Q: Rosenfeld's hard-sphere functional: what does the scaled-particle condition really assume, and does it matter for K⁺ and Cl⁻ at 3 M?

I am computing steric chemical potentials for K⁺ and Cl⁻ in a 3 M solution, treating the ions as hard spheres. The derivation I follows starts from an ansatz built on dimensional analysis,

Φ = f₁n₀ + f₂n₁n₂ + f₃ nV₁·nV₂ + f₄n₂³ + f₅ n₂ nV₂·nV₂,

where each f depends on n₃ alone. It then imposes βP = ∂Φ/∂n₃ and arrives at

Φ = −n₀ ln(1−n₃) + (n₁n₂ − nV₁·nV₂)/(1−n₃) + (n₂³ − 3n₂ nV₂·nV₂)/(24π(1−n₃)²).

The condition comes from inserting an infinitely large sphere. My ions are not infinitely large. Where exactly does this enter, what changes first if I drop it, and how big is the change for my solution?

A: The condition itself is true for an infinitely large sphere. The assumption is that the functions f fixed there also serve for spheres the size of your ions. It first matters at fourth order in density, and for your solution it shifts each steric chemical potential by less than a thousandth of its value. Here is the derivation.

SETUP

The model is a uniform mixture of additive hard spheres in a structureless solvent. Charges are left out, since you ask for the steric part. Φ is βF_ex per volume, with β = 1/kT. In a uniform solution the vector densities vanish, and

n₀ = Σρᵢ,  n₁ = ΣρᵢRᵢ,  n₂ = Σρᵢ 4πRᵢ²,  n₃ = Σρᵢ 4πRᵢ³/3.

So the chemical potentials need just f₁, f₂ and f₄.

WHERE THE ASSUMPTION ENTERS

Insert one extra sphere of radius R. The chain rule gives its excess chemical potential:

βμ(R) = ∂Φ/∂n₀ + R ∂Φ/∂n₁ + 4πR² ∂Φ/∂n₂ + (4πR³/3) ∂Φ/∂n₃.  (1)

This is a cubic in R, whatever the f's are. For R → ∞ the insertion work per volume must approach the pressure, because the sphere has to push the fluid out of a macroscopic cavity. The R³ term in (1) then demands

∂Φ/∂n₃ = βP.  (2)

Thermodynamics supplies a second expression for the same pressure:

βP = n₀ − Φ + Σ n_α ∂Φ/∂n_α,  with α = 0, 1, 2, 3.  (3)

Equate the two and compare the coefficients of n₀, n₁n₂ and n₂³:

(1−n₃) f₁′ = 1
(1−n₃) f₂′ = f₂
(1−n₃) f₄′ = 2f₄

With f₁(0) = 0, f₂(0) = 1 and f₄(0) = 1/(24π), the solutions are

f₁ = −ln(1−n₃),  f₂ = 1/(1−n₃),  f₄ = 1/(24π(1−n₃)²).

For equal spheres of packing fraction η this gives βP/ρ = (1+η+η²)/(1−η)³.

Now look at what happened. Equation (2) is a statement about R = ∞. It fixed functions that equation (1) then uses at R = R(K⁺) and R = R(Cl⁻). That transfer is the assumption.

WHAT SURVIVES WITHOUT IT

Drop (2) and expand Φ in powers of density. The second and third orders follow from the virial coefficients of the mixture, with no large sphere involved:

Φ₂ = n₀n₃ + n₁n₂
Φ₃ = n₀n₃²/2 + n₁n₂n₃ + n₂³/(24π)

Φ₂ comes from the excluded volume 4π(Rᵢ+Rⱼ)³/3 of each pair. Φ₃ comes from three mutually overlapping exclusion spheres. For two species a and b, the coefficient of ρ_a ρ_b² is

½ ∫ from 0 to 2R_b of 4πr² [4πs³/3 − πs²r + πr³/12] dr,  s = R_a + R_b,

where the bracket is the volume shared by two spheres of radius s at distance r. Carrying out the integral reproduces the ρ_a ρ_b² part of Φ₃ for any two radii. Exchanging a and b, or setting them equal, covers the other terms of a two-species mixture.

These are also the second and third orders of Rosenfeld's functional, so nothing has changed yet. At fourth order the ansatz leaves three free numbers:

Φ₄ = p n₀n₃³ + q n₁n₂n₃² + s₄ n₂³n₃/(24π).  (4)

Here is what condition (2) does to them. By (3), the third-order part of βP is 2Φ₃. The third-order part of ∂Φ/∂n₃ is ∂Φ₄/∂n₃. Hence

3p n₀n₃² + 2q n₁n₂n₃ + s₄n₂³/(24π) = n₀n₃² + 2n₁n₂n₃ + 2n₂³/(24π),

and, since this must hold for all radii and compositions, p = 1/3, q = 1, s₄ = 2. The large sphere dictates all three.

THE FIRST CORRECTION

Instead of asking about R = ∞, ask about spheres of equal size. There n₁ = Rn₀, n₂ = 3η/R and n₃ = η, so (4) becomes

Φ₄/ρ = (p + 3q + 3s₄/2) η³.

Write the expansion of the pressure as βP/ρ = 1 + 4η + 10η² + bη³ + … A term η³ in Φ/ρ contributes 3η³ to βP/ρ, so

p + 3q + 3s₄/2 = b/3.  (5)

The large-sphere values give b = 19. The fourth virial coefficient of equal hard spheres is known in closed form:

b = 64 [2707π + 438√2 − 4131 arccos(1/3)] / (4480π) = 18.365.

The two disagree. Since (2) leaves no freedom in p, q and s₄, no functional of this form can satisfy both the infinite-sphere limit and the equal-sphere fourth virial coefficient. You have to choose, and your ions are much closer to "equal" than to "one of them infinite".

The left side of (5) must therefore change by

Δ = (b − 19)/3 = −0.212.

Equation (5) is one condition on three numbers, so I need one more premise. I keep f₁ and f₂ and let f₄ take the whole change. Then s₄ changes by 2Δ/3, and the first correction to Rosenfeld's functional in a uniform fluid is

δΦ = (Δ/36π) n₂³n₃.  (6)

Differentiating with respect to ρᵢ gives the correction to the chemical potential:

βδμᵢ = Δ n₂² (Rᵢ²n₃/3 + Rᵢ³n₂/27).  (7)

For equal radii (7) reduces to 4Δη³, which is the full fourth-virial correction. For unequal radii it is an interpolation that rests on the premise about f₄. I test that premise below.

NUMBERS FOR YOUR SOLUTION

At 3 M, that is 3000 mol/m³ of each ion, each number density is 1.81 nm⁻³. I assume hard-sphere radii of 0.14 nm for K⁺ and 0.18 nm for Cl⁻. These are round model parameters, so the results below belong to the model. The packing fraction is n₃ = 0.0649.

Rosenfeld's functional, through (1), gives the steric excess chemical potentials:

K⁺: 0.466 kT
Cl⁻: 0.687 kT

Dropping the large-sphere condition shifts them, by (7), by:

K⁺: −1.61 × 10⁻⁴ kT, or 0.034 % of the value in size
Cl⁻: −2.82 × 10⁻⁴ kT, or 0.041 % of the value in size

Both shifts are negative: the condition makes insertion slightly too costly at this order.

DOES IT MATTER WHICH f TAKES THE CHANGE?

Put all of Δ into p (the n₀n₃³ term) or all of it into q (the n₁n₂n₃² term) and differentiate again:

All in f₁: K⁺ −1.69 × 10⁻⁴ kT, Cl⁻ −2.94 × 10⁻⁴ kT
All in f₂: K⁺ −1.63 × 10⁻⁴ kT, Cl⁻ −2.86 × 10⁻⁴ kT
All in f₄: K⁺ −1.61 × 10⁻⁴ kT, Cl⁻ −2.82 × 10⁻⁴ kT

The alternatives stay within a tenth of the f₄ result for both ions. The correction is linear in the changes of p, q and s₄, so any split of Δ into shares of the same sign lies between these cases. For this pair of radii, the size of the correction does not hinge on my choice.

WHAT IF YOUR RADII ARE LARGER?

This is the thing to watch. In (7), n₂ scales as R² and n₃ as R³ when all radii are stretched together, so the correction grows as the ninth power of the radius. It also grows as the cube of the concentration. If you use radii larger by a factor 3/2, for instance to count some bound water as part of the ion, the correction grows by (3/2)⁹ = 38.4. The fourth-order shift for Cl⁻ then becomes −0.0108 kT.

Both curves cross the line of one thousandth before the radii are stretched by 3/2, the one for Cl⁻ first. They show the size of the shift (7) relative to Rosenfeld's steric chemical potential at the same radii, with each ion kept at 3 M. A stretch factor of 1 stands for the assumed radii of 0.14 nm for K⁺ and 0.18 nm for Cl⁻.

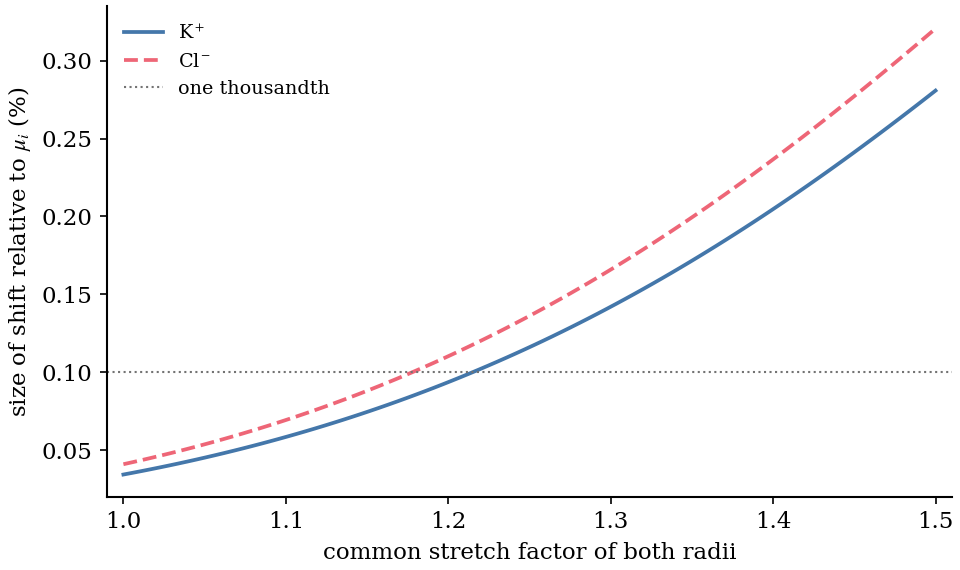

So, for the radii assumed here, you can keep Rosenfeld's functional at 3 M if a relative change of a thousandth in the steric chemical potentials is acceptable to you. If you change the radii, put them into (7) first.